# How a defect absorption band responds when film, temperature or spectrometer changes

A model oxide film of gate-dielectric type contains dilute point defects that absorb light in one band. The film is a monitor layer 2 µm thick, so that the band can be read in transmission. How does the peak of the band move when one condition is changed, and how does the defect concentration deduced from it move? The Smakula–Dexter formula answers both questions. It is derived first, and four changes are then treated, each by reasoning and then by calculation.

## Conventions and premises

- The absorption coefficient $\alpha$ is Napierian: the intensity falls as $e^{-\alpha z}$. Its peak value is $\alpha_{\max}$.
- $W$ is the full width at half maximum of the band on the photon-energy scale $E=\hbar\omega$.
- $N$ is the number of centres per volume. $f$ is the total oscillator strength of the band per centre, averaged over orientations and defined with the free-electron mass $m$.
- The host is transparent, with a real refractive index $n$ that is constant across the band.
- The field acting on a centre is the Lorentz field, $E_{\rm loc}=E_{\rm mac}+P/(3\varepsilon_0)$, where $E_{\rm mac}$ is the macroscopic field and $P$ the polarisation.
- The centres are dilute: terms of first order in $N$ are kept, and the polarisability of the host per volume is unchanged by the centres.
- The readings have been corrected for reflection and interference, and scattering is absent.

Equations are in SI units, $q$ is the elementary charge, and fields vary as $e^{-i\omega t}$.

## Deriving the formula

**Step 1: the local field.** Let $a(\omega)$ be the polarisability of one centre. With the Lorentz field, the relative permittivity $\varepsilon$ of the film obeys the Clausius–Mossotti relation

$$\frac{\varepsilon-1}{\varepsilon+2}=\frac{n^2-1}{n^2+2}+\frac{N a}{3\varepsilon_0}.$$

The derivative of the left side with respect to $\varepsilon$ is $3/(\varepsilon+2)^2$. To first order in $N$ the centres therefore change the permittivity by

$$\delta\varepsilon=\frac{(n^2+2)^2}{9}\,\frac{N a}{\varepsilon_0}.$$

**Step 2: from permittivity to absorption.** The complex index is $\sqrt{n^2+\delta\varepsilon}\simeq n+\delta\varepsilon/(2n)$. The intensity decays at twice the rate of the field amplitude, so

$$\alpha(\omega)=\frac{\omega}{nc}\,\mathrm{Im}\,\delta\varepsilon .$$

The local field thus contributes $(n^2+2)^2/9$, and the conversion from permittivity to absorption contributes $1/n$.

**Step 3: the area of the band.** Write the polarisability as a sum of damped oscillators,

$$a(\omega)=\frac{q^2}{m}\sum_j\frac{f_j}{\omega_j^2-\omega^2-i\gamma_j\omega},\qquad \sum_j f_j=f .$$

Each term requires the integral

$$\int_0^\infty\frac{\gamma_j\,\omega^2\,d\omega}{(\omega_j^2-\omega^2)^2+\gamma_j^2\omega^2}
=\int_0^\infty\frac{\gamma_j\,d\omega}{u^2+\gamma_j^2},\qquad u=\omega-\frac{\omega_j^2}{\omega}.$$

The replacement $\omega\to\omega_j^2/\omega$ changes the sign of $u$ and leaves $u^2$ unchanged. Averaging the original and the replaced form gives $\tfrac12(1+\omega_j^2/\omega^2)\,d\omega=\tfrac12\,du$, with $u$ running from $-\infty$ to $\infty$. The integral is therefore $\pi/2$, whatever $\omega_j$ and $\gamma_j$ are. Summing over the oscillators and changing to photon energy gives

$$\int\alpha\,dE=\frac{\pi q^2\hbar}{2\varepsilon_0 mc}\,\frac{(n^2+2)^2}{9n}\,Nf .$$

The area counts the centres, weighted by their oscillator strength. Broadening redistributes this area.

**Step 4: from area to peak and width.** For a Gaussian band,

$$\int\alpha\,dE=\frac12\sqrt{\frac{\pi}{\ln2}}\;\alpha_{\max}W,$$

and for a Lorentzian band,

$$\int\alpha\,dE=\frac{\pi}{2}\,\alpha_{\max}W .$$

These are integrals over the whole line shape; for a band narrow compared with its peak energy, the part of the shape at negative energy is dropped. Solving for $Nf$ yields the Smakula–Dexter formula:

$$\boxed{Nf=C\,\frac{n}{(n^2+2)^2}\,\alpha_{\max}W}$$

$$C_{\rm G}=\frac{9\varepsilon_0mc}{\pi q^2\hbar}\sqrt{\frac{\pi}{\ln2}},\qquad
C_{\rm L}=\frac{9\varepsilon_0mc}{q^2\hbar}.$$

Numerically, $C_{\rm G}$ is 8.73 × 10¹⁶ cm⁻² eV⁻¹ and $C_{\rm L}$ is 1.29 × 10¹⁷ cm⁻² eV⁻¹. With $\alpha_{\max}$ in cm⁻¹ and $W$ in eV, the formula gives $N$ in cm⁻³.

## The reference film

The made-up reading at 300 K is a Gaussian band at 5 eV with $\alpha_{\max}$ = 200 cm⁻¹ and $W$ = 0.6 eV. The model film has an assumed index $n$ = 1.5 and an assumed oscillator strength $f$ = 0.2. The formula gives

- $Nf$ = 8.70 × 10¹⁷ cm⁻³,
- $N$ = 4.35 × 10¹⁸ cm⁻³.

The first-order treatment can be checked against this reading. At the peak, $\mathrm{Im}\,\delta\varepsilon=n\hbar c\,\alpha_{\max}/E_0$, where $E_0$ is the photon energy of the peak. This equals 0.00118, less than a thousandth of $n^2$.

For the changes below, it helps to solve the formula for the peak:

$$\alpha_{\max}=\frac{Nf}{C\,W}\,\frac{(n^2+2)^2}{n}.$$

Two kinds of question must be kept apart. If the film or its temperature changes, $N$ is fixed and the reading responds. If the interpretation of a fixed reading changes, the deduced $N$ responds.

## Change 1: the film is heated

**Question.** The temperature rises from 300 K to 600 K, while $N$, $f$ and $n$ stay fixed. What happens to the peak?

**Model of the width.** The transition energy depends linearly on one harmonic lattice coordinate $Q$, with slope $G$. The coordinate is treated as frozen during absorption, and $f$ does not depend on it. Broadening from other causes is left out. The mode has mass $M$, angular frequency $\Omega$ and an assumed quantum $\hbar\Omega$ = 40 meV.

In thermal equilibrium $Q$ has a Gaussian distribution, by Bloch's theorem for the harmonic oscillator. In level $v$ the mean square displacement is $(\hbar/M\Omega)(v+\tfrac12)$. The Boltzmann average over the levels is

$$\langle Q^2\rangle=\frac{\hbar}{2M\Omega}\coth\frac{\hbar\Omega}{2k_BT}.$$

The band is then Gaussian, with $W=\sqrt{8\ln2}\,|G|\sqrt{\langle Q^2\rangle}$.

**Reasoning.** Heating widens the distribution of $Q$ and hence the band. The area is fixed by $Nf$ and $n$, so the peak must fall by the factor by which the width grows.

That factor has an upper bound. Put $y=\hbar\Omega/(2k_BT)$. Then $\langle Q^2\rangle/T$ is proportional to $y\coth y$, whose derivative is

$$\frac{d}{dy}(y\coth y)=\frac{\tfrac12\sinh2y-y}{\sinh^2y}>0 .$$

Heating lowers $y$, so $\langle Q^2\rangle$ grows by a smaller factor than $T$. The width must grow by more than 1 and by less than $\sqrt{T_2/T_1}$ = 1.41.

**Calculation.**

$$\frac{W_2}{W_1}=\sqrt{\frac{\coth(\hbar\Omega/2k_BT_2)}{\coth(\hbar\Omega/2k_BT_1)}}$$

The ratio is 1.33. The width becomes 0.796 eV, and the peak falls to 151 cm⁻¹, a drop of 24.6 %.

**Consequence.** The defects have not annealed in this model. Combining the hot peak with the width from 300 K would give 3.28 × 10¹⁸ cm⁻³ in place of 4.35 × 10¹⁸ cm⁻³. Peak and width must be read at the same temperature.

## Change 2: the host has a higher index

**Question.** The same concentration of centres sits in a second model film with an assumed index of 2. The values of $f$ and $W$ and the Gaussian shape are held fixed. Does the band become stronger or weaker?

**Reasoning.** Two effects compete. A higher index strengthens the local field and raises the absorption through $(n^2+2)^2$. The factor $1/n$ lowers it. The logarithmic slope settles the sign:

$$\frac{d\ln\alpha_{\max}}{d\ln n}=\frac{4n^2}{n^2+2}-1=3-\frac{8}{n^2+2}.$$

It is positive when $n^2>2/3$, which both films satisfy. The peak must therefore rise.

The slope also grows with $n$, from 1.12 at the lower index to 1.67 at the higher one. Integrating between the two indices places the increase between two powers of the index ratio: the peak must grow by a factor between 1.38 and 1.62.

**Calculation.**

$$\frac{\alpha_{\max,2}}{\alpha_{\max,1}}=\frac{(n_2^2+2)^2}{(n_1^2+2)^2}\,\frac{n_1}{n_2}$$

The factor is 1.49, and the peak rises to 299 cm⁻¹.

**Consequence.** A stronger band in the second film does not imply more defects. If its reading were evaluated with the index of the first film, the deduced concentration would be 6.50 × 10¹⁸ cm⁻³, too high by the same factor 1.49.

## Change 3: the band is Lorentzian

**Question.** The readings $\alpha_{\max}$ and $W$ stay as they are, but the band shape is found to be Lorentzian instead of Gaussian. How does the deduced concentration change?

**Reasoning.** Measure the distance from the peak in half-widths, $t=2(E-E_0)/W$. The normalised shapes are $2^{-t^2}$ for the Gaussian and $1/(1+t^2)$ for the Lorentzian. They agree at the peak and at the half-maximum points, so the difference in area comes from the flanks and wings.

An upper bound on the Gaussian area fixes the sign. It uses one side of the band, $t\ge0$:

- For $0\le t\le1$, convexity puts $2^{-t^2}$ at or below the chord $1-t^2/2$. This part has an area of at most $5/6$.
- For $t\ge1$, $2^{-t^2}\le t\,2^{-t^2}$. This part has an area of at most $1/(4\ln2)$.

One side of the Lorentzian has the area $\pi/2$. The deduced concentration must therefore rise by a factor of at least

$$\frac{\pi/2}{5/6+1/(4\ln2)},$$

which is 1.32.

**Calculation.** With the full areas,

$$\frac{N_{\rm L}}{N_{\rm G}}=\frac{C_{\rm L}}{C_{\rm G}}=\sqrt{\pi\ln2}.$$

The factor is 1.48, and the concentration becomes 6.42 × 10¹⁸ cm⁻³.

**Consequence.** The peak and the half-maximum points do not determine the concentration by themselves. The shape has to be established from further points on the band, because the two shapes assign different areas to the same pair of readings.

## Change 4: the spectrometer resolution is coarser

**Question.** The true band is the reference Gaussian. The spectrometer now has a Gaussian response with a full width at half maximum $B$ = 0.3 eV, and the incident spectrum is flat across this response. What happens to the apparent peak, and to the concentration deduced from the apparent peak and width?

**Reasoning.** The detector averages the transmission $e^{-\alpha d}$, where $d$ is the film thickness. To first order in the optical depth $\alpha d$, this is the same as averaging $\alpha$. A response of unit area moves absorption from the centre of the band to its flanks and preserves the total area. The convolution of two Gaussians is a Gaussian. The apparent peak must therefore fall and the apparent width must rise, while their product and the deduced $N$ stay fixed at this order.

**Calculation.** The variances of the two Gaussians add, so

$$W_{\rm app}=\sqrt{W^2+B^2},\qquad
\alpha_{\rm app}=\alpha_{\max}\frac{W}{\sqrt{W^2+B^2}}.$$

The apparent width is 0.671 eV and the apparent peak is 179 cm⁻¹. The formula returns 4.35 × 10¹⁸ cm⁻³, the reference concentration.

The first-order step can be tested at the peak. There the true optical depth is 0.0400. Averaging the full exponential changes the apparent peak by a relative amount of 3.7 × 10⁻⁴ compared with the first-order value.

**Consequence.** A blurred peak goes with a blurred width. If the apparent peak is combined with the true width, the concentration comes out as 3.89 × 10¹⁸ cm⁻³, too low by the factor $W/W_{\rm app}$.

## When two changes act together

Suppose the higher-index film is also measured at 600 K, with the same lattice mode and coupling as the first film. The formula is a product, so the factors of changes 1 and 2 multiply. The index raises the peak and the temperature lowers it.

The bounds from the reasoning steps do not decide the sign here. They allow a combined factor anywhere between 0.975 and 1.62, a range that contains 1. The calculation decides it: the combined factor is 1.13, so the peak rises to 225 cm⁻¹.

## Summary of the responses

Each row starts from the reference film.

| Change | Held fixed | Quantity that responds | Factor |
|---|---|---|---|
| Temperature from 300 K to 600 K | $N, f, n$ | $\alpha_{\max}$ falls | 0.754 |
| Index from 1.5 to 2 | $N, f, W$, shape | $\alpha_{\max}$ rises | 1.49 |
| Gaussian replaced by Lorentzian | $\alpha_{\max}, W, f, n$ | deduced $N$ rises | 1.48 |
| Resolution width of 0.3 eV | $N, f, n$, true band | apparent $\alpha_{\max}$ falls | 0.894 |

To predict a response, first decide whether the area of the band changes. Heating and coarser resolution redistribute a fixed area, the latter to first order in optical depth. A change of index alters the area produced by each centre. A change of assigned shape alters the area inferred from the same two readings.

The heated band and the band seen at coarser resolution are lower and wider than the reference, while the band in the higher-index host is taller at the same width. The Lorentzian meets the reference at the peak and at the half-maximum points, but lies above it in the wings. The curves show $\alpha$ against photon energy for the reference film and for each change made alone, to 600 K, to an index of 2, to a Lorentzian shape and to a resolution width of 0.3 eV, with every band centred at 5 eV and the blurred band taken to first order in optical depth.

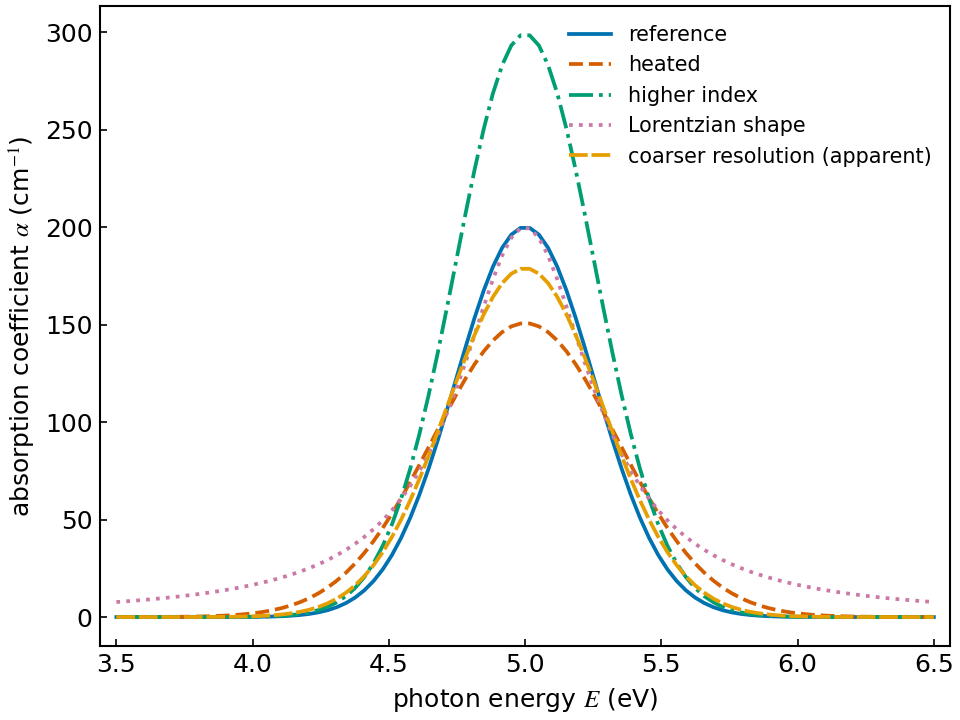

